# Cofactor rules for non-orthogonal determinants, worked out on Ni–O–Ni

## 1. The general statement

I start from an orthonormal set of spin orbitals with fermion operators $c_m^\dagger$, and from two lists of $N$ spin orbitals, $a_i$ and $b_k$, which need be neither normalised nor mutually orthogonal. With $a_i^\dagger=\sum_m a_i(m)\,c_m^\dagger$, and likewise for $b_k^\dagger$, I define

$$|A\rangle=a_1^\dagger\cdots a_N^\dagger|0\rangle,\qquad |B\rangle=b_1^\dagger\cdots b_N^\dagger|0\rangle,\qquad S_{ik}=\langle a_i|b_k\rangle=\{a_i,b_k^\dagger\}.$$

Rows of $S$ belong to the bra and columns to the ket. The one- and two-body operators are

$$\hat h=\sum_{mn}\langle m|h|n\rangle\,c_m^\dagger c_n,\qquad \hat G=\tfrac12\sum_{mnm'n'}\langle mn|g|m'n'\rangle\,c_m^\dagger c_n^\dagger c_{n'}c_{m'},$$

with $g$ symmetric under exchange of the two particles. I abbreviate $h_{ik}=\langle a_i|h|b_k\rangle$ and $\langle a_ia_j\|b_kb_l\rangle=\langle a_ia_j|g|b_kb_l\rangle-\langle a_ia_j|g|b_lb_k\rangle$.

My cofactors carry their signs. The first cofactor $D(i|k)$ is $(-1)^{i+k}$ times the determinant of $S$ without row $i$ and column $k$. The second cofactor $D(ij|kl)$, for $i<j$ and $k<l$, is $(-1)^{i+j+k+l}$ times the determinant of $S$ without rows $i,j$ and columns $k,l$.

Let $|B_k\rangle$ and $|B_{kl}\rangle$ be the determinants with the indicated orbitals struck out. Anticommuting annihilators to the right gives

$$\begin{aligned}c_n|B\rangle&=\sum_k(-1)^{k-1}b_k(n)\,|B_k\rangle,\\ c_nc_m|B\rangle&=\sum_{k<l}(-1)^{k+l-1}\,[b_k(m)b_l(n)-b_k(n)b_l(m)]\,|B_{kl}\rangle.\end{aligned}\tag{1}$$

The first line implies $\langle A|B\rangle=\sum_k(-1)^{k-1}S_{1k}\langle A_1|B_k\rangle$. This is the Laplace expansion along the first row, so by induction on $N$

$$\langle A|B\rangle=\det S.\tag{2}$$

Next I apply (1) to the ket and its adjoint to the bra. By (2), the overlaps of the shortened determinants are minors of $S$, and the signs in (1) turn them into cofactors. In the two-body case the product of two brackets gives four terms, equal in pairs by the symmetry of $g$, which cancels the factor $\tfrac12$. The results are Löwdin's rules,

$$\langle A|\hat h|B\rangle=\sum_{ik}h_{ik}\,D(i|k),\qquad \langle A|\hat G|B\rangle=\sum_{i<j}\sum_{k<l}\langle a_ia_j\|b_kb_l\rangle\,D(ij|kl).\tag{3}$$

No inverse has been used, so (2) and (3) hold for any rank of $S$.

If $\det S\neq0$, I can express the cofactors through $S^{-1}$. For an arbitrary matrix $X$, put $Y=S^{-1}X$ and expand

$$\det(S+X)=\det S\,\left\{1+\operatorname{tr}Y+\tfrac12\left[(\operatorname{tr}Y)^2-\operatorname{tr}Y^2\right]+\dots\right\}.$$

On the left the coefficient of $X_{ik}$ is $D(i|k)$, and that of $X_{ik}X_{jl}$ is $D(ij|kl)$. Reading off the same coefficients on the right gives Cramer's rule and Jacobi's identity:

$$\begin{aligned}D(i|k)&=\det S\,(S^{-1})_{ki},\\ D(ij|kl)&=\det S\,\left[(S^{-1})_{ki}(S^{-1})_{lj}-(S^{-1})_{li}(S^{-1})_{kj}\right].\end{aligned}\tag{4}$$

I call the second term in the bracket the exchange product.

My interactions will assign an energy $g_{\alpha\beta}$ to two electrons on sites $\alpha$ and $\beta$, whatever their spins. Let $P^\alpha_{ik}$ be the matrix element between $a_i$ and $b_k$ of the projector on site $\alpha$. Then $\langle a_ia_j|g|b_kb_l\rangle=\sum_{\alpha\beta}g_{\alpha\beta}P^\alpha_{ik}P^\beta_{jl}$, and inserting (4) in (3) gives the inverse forms

$$\begin{aligned}\langle A|\hat h|B\rangle&=\det S\,\operatorname{tr}(S^{-1}h),\\ \langle A|\hat G|B\rangle&=\tfrac12\det S\sum_{\alpha\beta}g_{\alpha\beta}\left[\operatorname{tr}(S^{-1}P^\alpha)\operatorname{tr}(S^{-1}P^\beta)-\operatorname{tr}(S^{-1}P^\alpha S^{-1}P^\beta)\right].\end{aligned}\tag{5}$$

## 2. The model

Two nickel spins and a closed-shell bridge require three orbitals and four electrons, and I keep no more. The orbitals are $d_L$ and $d_R$ on the nickel sites $L$ and $R$, and $p$ on the oxygen site $O$. I take these three as orthonormal, put the nickel level at zero, and choose phases so that both hopping elements are $-t$:

$$\hat H=\varepsilon\,\hat n_O-t\sum_{s=\uparrow,\downarrow}\left(d_{Ls}^\dagger p_s+d_{Rs}^\dagger p_s+\text{h.c.}\right)+U\left(\hat n_{L\uparrow}\hat n_{L\downarrow}+\hat n_{R\uparrow}\hat n_{R\downarrow}\right).\tag{6}$$

The first two terms are $\hat h$ and the last is $\hat G$. There is no direct hopping between the nickel sites and no repulsion on oxygen. With the charge-transfer energy $\Delta=U-\varepsilon$, the configurations have the following energies at $t=0$.

| $(n_L,n_O,n_R)$ | Energy |
|---|---|
| $(1,2,1)$ | $E_0=2\varepsilon$ |
| $(2,1,1)$, $(1,1,2)$ | $E_0+\Delta$ |
| $(2,0,2)$ | $E_0+2\Delta$ |
| $(2,2,0)$, $(0,2,2)$ | $E_0+U$ |

I assume that $t$, $U$ and $\Delta$ are positive. I define the superexchange constant as the triplet energy minus the singlet energy, $J=E_{\mathrm T}-E_{\mathrm S}$, so that $J>0$ means antiferromagnetic coupling.

The non-orthogonality enters through the occupied orbitals. For real $\lambda$ and $-1<\mu<1$ I take

$$u_1=d_L+\mu d_R,\quad u_2=p+\lambda d_R,\qquad v_1=d_R+\mu d_L,\quad v_2=p+\lambda d_L,$$

and form the ordered lists

$$A=(u_1{\uparrow},\,u_2{\uparrow},\,v_1{\downarrow},\,v_2{\downarrow}),\qquad B=(v_1{\uparrow},\,v_2{\uparrow},\,u_1{\downarrow},\,u_2{\downarrow}).$$

At $\lambda=\mu=0$ these are the two antiparallel arrangements of the nickel spins around a filled oxygen level. The parameter $\lambda$ lets each oxygen electron spread to the nickel site that has room for its spin. The parameter $\mu$ lets each nickel electron spread to the other nickel site.

## 3. All the cofactors

Orthogonality of the spin functions makes $S$ block diagonal, with two equal blocks $M$. I write $\sigma$ for the determinant of a block and $C$ for its matrix of cofactors:

$$S=\begin{pmatrix}M&0\\0&M\end{pmatrix},\qquad M=\begin{pmatrix}2\mu&\lambda\\ \lambda&1\end{pmatrix},\qquad C=\begin{pmatrix}1&-\lambda\\-\lambda&2\mu\end{pmatrix},\qquad \sigma=2\mu-\lambda^2.$$

Rule (2) gives

$$\langle A|B\rangle=\sigma^2.\tag{7}$$

At $\mu=0$ the two nickel orbitals $u_1$ and $v_1$ are orthogonal, yet the determinants overlap by $\lambda^4$ through the bridge.

Striking a row and a column from the same block leaves the other block intact, so these first cofactors are $\sigma C_{ik}$. The first cofactors that connect opposite spins vanish.

There are 36 second cofactors. In 18 of them the struck rows and the struck columns have different spin content, and the remaining $2\times2$ matrix has a zero row or column. The other 18 are

$$D(1,2\,|\,1,2)=D(3,4\,|\,3,4)=\sigma,\qquad D(i,j+2\,|\,k,l+2)=C_{ik}C_{jl},\tag{8}$$

where $i,j,k,l$ each take the values 1 and 2.

Now I compare with Jacobi's identity. For $\sigma\neq0$ each block of $S^{-1}$ is $C/\sigma$. For an opposite-spin pair the exchange product contains elements of $S^{-1}$ between different blocks and vanishes. The direct product gives $\sigma^2(C_{ki}/\sigma)(C_{lj}/\sigma)$, which agrees with (8) because $C$ is symmetric. For the same-spin pair both products contribute:

$$D(1,2\,|\,1,2)=\sigma^2\left[\frac1\sigma\cdot\frac{2\mu}\sigma-\frac{-\lambda}\sigma\cdot\frac{-\lambda}\sigma\right]=2\mu-\lambda^2.$$

This again agrees with (8), and the exchange product supplies the bridge term $-\lambda^2$.

## 4. The matrix elements

**One-body part.** Both spin blocks of $h_{ik}$ equal

$$\begin{pmatrix}0&-t(1+\mu)\\-t(1+\mu)&\varepsilon-2t\lambda\end{pmatrix}.$$

Contracting this block with $C$ gives $2t\lambda(1+\mu)+2\mu(\varepsilon-2t\lambda)$. I multiply by $\sigma$ for the spectator block and by 2 for the two spins:

$$\langle A|\hat h|B\rangle=4\sigma\left[t\lambda(1-\mu)+\mu\varepsilon\right].\tag{9}$$

**On-site repulsion.** For equal spins the direct and exchange integrals of an on-site interaction cancel. For opposite spins both the integral on a given site and the cofactor (8) factorise into an up part and a down part. Each part is the site sum $\rho_\alpha=\sum_{ik}u_i(\alpha)\,C_{ik}\,v_k(\alpha)$, with values

$$\rho_L=\rho_R=\mu-\lambda^2,\qquad \rho_O=2\mu.$$

Hence

$$\langle A|\hat G|B\rangle=U(\rho_L^2+\rho_R^2)=2U(\mu-\lambda^2)^2.\tag{10}$$

**A probe for the same-spin cofactor.** Since $D(1,2\,|\,1,2)$ drops out of (10), I also evaluate the dimensionless two-body operator $\hat W=\hat n_O(\hat n_L+\hat n_R)$, which is not part of $\hat H$. Its same-spin integral is $\langle u_1u_2\|v_1v_2\rangle=2\mu$, and each spin contributes this integral times $\sigma$. The opposite-spin pairs contribute $2\rho_O(\rho_L+\rho_R)$. Together,

$$\langle A|\hat W|B\rangle=4\mu\sigma+8\mu(\mu-\lambda^2)=4\mu(4\mu-3\lambda^2).\tag{11}$$

**Diagonal elements.** The orbitals within $A$ are not orthogonal either, so I use the same rules for $\langle A|\cdots|A\rangle$. Each overlap block is now

$$\begin{pmatrix}1+\mu^2&\lambda\mu\\ \lambda\mu&1+\lambda^2\end{pmatrix},\qquad\text{with determinant}\quad \nu=1+\lambda^2+\mu^2.$$

The block of $h$ is the same as before. The up-spin site sums are $1+\lambda^2$ on $L$ and $\lambda^2+\mu^2$ on $R$, and the down-spin sums are these two interchanged. Therefore $\langle A|A\rangle=\nu^2$ and

$$\langle A|\hat h|A\rangle=2\nu\left[(1+\mu^2)\varepsilon-2t\lambda(1-\mu)\right],\qquad \langle A|\hat G|A\rangle=2U(1+\lambda^2)(\lambda^2+\mu^2).$$

To collect the terms I use $(1+\lambda^2)(\lambda^2+\mu^2)=\lambda^2\nu+\mu^2$ and $(\mu-\lambda^2)^2=\mu^2-\lambda^2\sigma$. With the abbreviation $w=\Delta\lambda^2-2t\lambda(1-\mu)$, the elements of the Hamiltonian are

$$H_{AA}=E_0\nu^2+2\nu w+2U\mu^2,\qquad H_{AB}=E_0\sigma^2-2\sigma w+2U\mu^2.\tag{12}$$

## 5. The same elements without cofactors

For an independent check I multiply the determinants out. Two electrons of one spin have three orthonormal states, created by

$$e_1=d_L^\dagger p^\dagger,\qquad e_2=d_L^\dagger d_R^\dagger,\qquad e_3=d_R^\dagger p^\dagger.$$

In this basis $u_1^\dagger u_2^\dagger$ has components $x=(1,\lambda,\mu)$ and $v_1^\dagger v_2^\dagger$ has components $y=(\mu,-\lambda,1)$. The nine products $e_ae_b$, with the up pair written first, span the four-electron states of zero spin projection. In this space $|A\rangle=x\otimes y$ and $|B\rangle=y\otimes x$.

On the pair states of one spin, $\hat h$ and the site occupations act as

$$h^{(2)}=\begin{pmatrix}\varepsilon&-t&0\\-t&0&t\\0&t&\varepsilon\end{pmatrix},\qquad n_L=\operatorname{diag}(1,1,0),\quad n_O=\operatorname{diag}(1,0,1),\quad n_R=\operatorname{diag}(0,1,1).$$

The entry $+t$ comes from $d_R^\dagger d_L^\dagger=-e_2$. The Hamiltonian is the $9\times9$ matrix

$$H=h^{(2)}\otimes1+1\otimes h^{(2)}+U\,(n_L\otimes n_L+n_R\otimes n_R).\tag{13}$$

The four comparisons are now scalar products.

- The overlap is $(x\cdot y)^2=(2\mu-\lambda^2)^2$, which is (7).
- The one-body element is $2(x\cdot y)\,x^{\mathsf T}h^{(2)}y$, with $x^{\mathsf T}h^{(2)}y=2t\lambda(1-\mu)+2\mu\varepsilon$. This is (9).
- Since $x^{\mathsf T}n_Ly=x^{\mathsf T}n_Ry=\mu-\lambda^2$, the repulsion gives (10).
- The probe $\hat W$ equals 4, 3 and 0 for two, one and no electrons on oxygen. The products of the coefficients of $A$ and $B$ add up to $4\mu^2$ in the first class and $-4\mu\lambda^2$ in the second. The weighted sum $4(4\mu^2)+3(-4\mu\lambda^2)$ is (11).

Without the exchange product in Jacobi's identity (4), the same-spin cofactors in (3) would be $2\mu$ instead of $\sigma$, which would add $4\mu\lambda^2$ to (11). The last comparison therefore fixes the presence and the sign of that product.

## 6. Where the overlap matrix is singular

On the curve $\mu=\lambda^2/2$, with $0<\lambda^2<2$, the block $M$ has rank one and $S$ has rank $N-2=2$. The inverse does not exist, so (4) and (5) are undefined, while (3) still applies.

The overlap $\sigma^2$ and all first cofactors $\sigma C_{ik}$ vanish there. The sixteen opposite-spin second cofactors $C_{ik}C_{jl}$ do not, and (10) gives

$$\langle A|B\rangle=0,\qquad \langle A|\hat h|B\rangle=0,\qquad \langle A|\hat G|B\rangle=\tfrac12U\lambda^4.\tag{14}$$

Two orthogonal determinants are thus coupled by the interaction. On approaching the curve, the double zero of $\det S$ in (5) is cancelled by the two factors $1/\sigma$ from the inverses. For general $N$, rule (3) shows that the one-body element vanishes when the rank of $S$ is below $N-1$, and the two-body element when it is below $N-2$, because all minors of the required order are then zero.

## 7. Singlet, triplet and superexchange

Four electrons in three orbitals have total spin 0 or 1. A spin rotation by $\pi$ about the $y$ axis sends ${\uparrow}\to{\downarrow}$ and ${\downarrow}\to-{\uparrow}$, so it interchanges $|A\rangle$ and $|B\rangle$. On states of zero spin projection it gives $+1$ for a singlet and $-1$ for a triplet. Hence $A+B$ is a singlet, $A-B$ is a triplet, and $H_{BB}=H_{AA}$. Their energies are $(H_{AA}\pm H_{AB})/(\nu^2\pm\sigma^2)$, or by (12)

$$E_{\mathrm S}-E_0=\frac{2w(\nu-\sigma)+4U\mu^2}{\nu^2+\sigma^2},\qquad E_{\mathrm T}-E_0=\frac{2w}{\nu-\sigma}.\tag{15}$$

On the singular curve (14) gives $E_{\mathrm T}-E_{\mathrm S}=-U\lambda^4/\nu^2$. For a common set of orbitals of this form, antiferromagnetic coupling therefore requires overlapping determinants.

I now minimise the two energies separately, using $r=\lambda/(1-\mu)$ and $q=1/(1+2r^2)$.

**Triplet.** Since $\nu-\sigma=(1-\mu)^2/q$, the triplet energy is a function of $r$ alone:

$$E_{\mathrm T}-E_0=\tau(r)=2q\,(\Delta r^2-2tr),\qquad \min_r\tau=\tfrac12\left(\Delta-\sqrt{\Delta^2+8t^2}\right).\tag{16}$$

The minimum follows because $\tau$ is the Rayleigh quotient of the vector $(1,\sqrt2\,r)$ for the matrix with diagonal $(0,\Delta)$ and off-diagonal element $-\sqrt2\,t$.

**Singlet.** I put $\xi=\nu-\sigma$ and $\eta=\nu+\sigma=(1+\mu)^2$. Then $2w=\tau\xi$ and $4\mu=\eta-q\xi$, and (15) becomes

$$E_{\mathrm S}-E_0=\frac{2\tau\xi^2+\tfrac12U(\eta-q\xi)^2}{\xi^2+\eta^2}.$$

At fixed $r$ this is the Rayleigh quotient of a $2\times2$ matrix with negative off-diagonal element $-Uq/2$, whose lower eigenvector has components of equal sign. The ratio $\eta/\xi=q(1+\mu)^2/(1-\mu)^2$ takes every positive value as $\mu$ runs over its range, so the lower eigenvalue is reached:

$$z(r)=\tau+\frac U4(1+q^2)-\sqrt{\left[\tau-\frac U4(1-q^2)\right]^2+\frac{U^2q^2}4},\qquad \left(\frac{1+\mu}{1-\mu}\right)^2=\frac U{U-2z}.\tag{17}$$

What remains for the singlet is a minimisation over the single variable $r$.

**Small hopping.** At fixed $U$ and $\Delta$ I count $\lambda$ as of order $t$ and $\mu$ as of order $t^2$. With $w_0=\Delta\lambda^2-2t\lambda$, expansion of (15) gives

$$E_{\mathrm S}-E_0=2w_0+4\mu\,(t\lambda-w_0)+4U\mu^2+O(t^6).$$

To leading order the minimum lies at $\lambda=t/\Delta$ and $\mu=-t^2/(U\Delta)$, consistent with that counting. Expanding (16) as well, I find, up to terms of order $t^6$,

$$E_{\mathrm S}-E_0=-\frac{2t^2}\Delta-\frac{4t^4}{U\Delta^2},\qquad E_{\mathrm T}-E_0=-\frac{2t^2}\Delta+\frac{4t^4}{\Delta^3},\qquad J=\frac{4t^4}{\Delta^2}\left(\frac1U+\frac1\Delta\right).\tag{18}$$

The second-order shifts cancel, and the coupling is antiferromagnetic at fourth order. Holding $\mu=0$ removes the term in $1/U$ and leaves $4t^4/\Delta^3$.

## 8. Comparison with the full Hamiltonian

The triplets of (13) are the three antisymmetric combinations of the products $e_ae_b$. The state $(e_1e_3-e_3e_1)/\sqrt2$, at $E_0$, couples with element $-\sqrt2\,t$ to $(e_2e_3-e_3e_2-e_1e_2+e_2e_1)/2$, at $E_0+\Delta$. The third triplet is uncoupled and stays at $E_0+\Delta$. The coupled block is the matrix behind (16), so the optimised $A-B$ is the lowest triplet eigenstate of the model.

The singlet $A+B$ lies in the invariant subspace spanned by

$$\frac{e_1e_3+e_3e_1}{\sqrt2},\qquad \frac{e_2e_3+e_3e_2-e_1e_2-e_2e_1}2,\qquad -e_2e_2,\qquad -\frac{e_1e_1+e_3e_3}{\sqrt2}.$$

In this basis

$$H-E_0=\begin{pmatrix}0&-\sqrt2\,t&0&0\\-\sqrt2\,t&\Delta&-2t&-\sqrt2\,t\\0&-2t&2\Delta&0\\0&-\sqrt2\,t&0&U\end{pmatrix}.$$

Eliminating the first, third and fourth amplitudes gives, for an eigenvalue $z$,

$$z-\Delta=\frac{2t^2}z+\frac{4t^2}{z-2\Delta}+\frac{2t^2}{z-U}.\tag{19}$$

For $z<0$ the left side rises from $-\infty$ while the right side falls from zero to $-\infty$, so there is one negative root. Iterating from $z=-2t^2/\Delta$ gives $z=-2t^2/\Delta-4t^4/(U\Delta^2)+O(t^6)$. The two non-orthogonal determinants thus reproduce the singlet energy, and with it $J$, through fourth order in $t$.

## 9. Numbers

I take the assumed model parameters $t$ = 1 eV, $U$ = 8 eV and $\varepsilon$ = 3 eV, so that $\Delta$ = 5.0 eV. All values below belong to the model (6) with these parameters.

Minimising (17) gives $r$ = 0.1982, hence $\lambda$ = 0.2031 and $\mu$ = −0.02479. For these orbitals $\sigma$ = −0.09082 and $\nu$ = 1.042, so $S$ is invertible and all three routes to the matrix elements are open.

| Element | Cofactors, (7) and (9)–(11) | Inverse forms, (2) and (5) | Nine-state expansion |
|---|---|---|---|
| $\langle A\vert B\rangle$ | 0.0082479 | 0.0082479 | 0.0082479 |
| $\langle A\vert\hat h\vert B\rangle$ in eV | −0.048588 | −0.048588 | −0.048588 |
| $\langle A\vert\hat G\vert B\rangle$ in eV | 0.069760 | 0.069760 | 0.069760 |
| $\langle A\vert\hat W\vert B\rangle$ | 0.022099 | 0.022099 | 0.022099 |

Diagonalising (13) shows that the negative root of (19) and the triplet (16) are its two lowest levels. The energies compare as follows.

| Treatment | $E_{\mathrm S}-E_0$ in eV | $E_{\mathrm T}-E_0$ in eV | $J$ in meV |
|---|---|---|---|
| Fourth order, (18) | -0.42000 | -0.36800 | 52.00 |
| Two determinants, (16) and (17) | -0.41703 | -0.37228 | 44.75 |
| Full matrix (13) | -0.41706 | -0.37228 | 44.78 |

The two-determinant singlet lies 0.034 meV above the ground state, on the side that the variational principle requires. Since the triplet has no error, $J$ is underestimated by the same amount, which is 0.076 percent.

The hopping $t$ is varied in the figure, which shows $J$ from the three treatments on a logarithmic scale, with $U$ = 8 eV and $\varepsilon$ = 3 eV held fixed. The fourth-order formula (18) lies above the full result and departs further from it as $t$ grows. The two determinants, optimised anew for singlet and triplet at each $t$, stay close to the full result over the whole range.

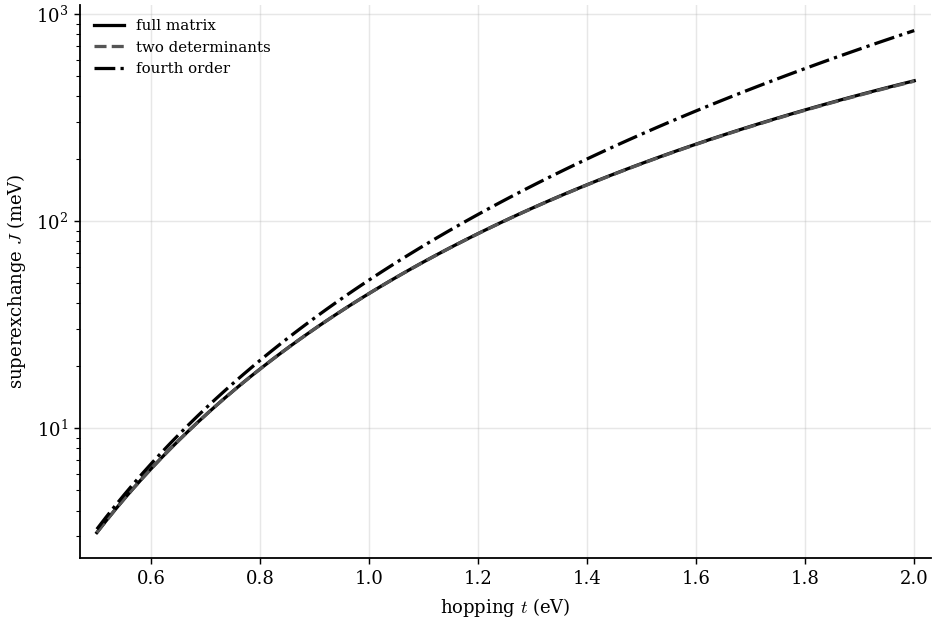

Finally I check what the overlap does to the splitting. Adding a constant $\kappa$ to all orbital energies adds $\kappa S_{ik}$ to $h_{ik}$. By the Laplace expansion $\sum_{ik}S_{ik}D(i|k)=N\det S$, so $H_{AB}$ gains $N\kappa\sigma^2$ and $H_{AA}$ gains $N\kappa\nu^2$, with $N=4$. Both energies in (15) move by $N\kappa$, and their difference is unchanged. With the singlet's orbitals used for both states, that difference is 46.2 meV.

If I dropped $\sigma^2$ from the denominators $\nu^2\pm\sigma^2$, the splitting would be $-2H_{AB}/\nu^2$, which changes by $-2N\kappa\sigma^2/\nu^2$ with the zero of energy. With the nickel level at zero it would be −39.0 meV. Omitting a normalised overlap $\sigma^2/\nu^2$ of 0.0076 would thus reverse the sign of the superexchange in this model.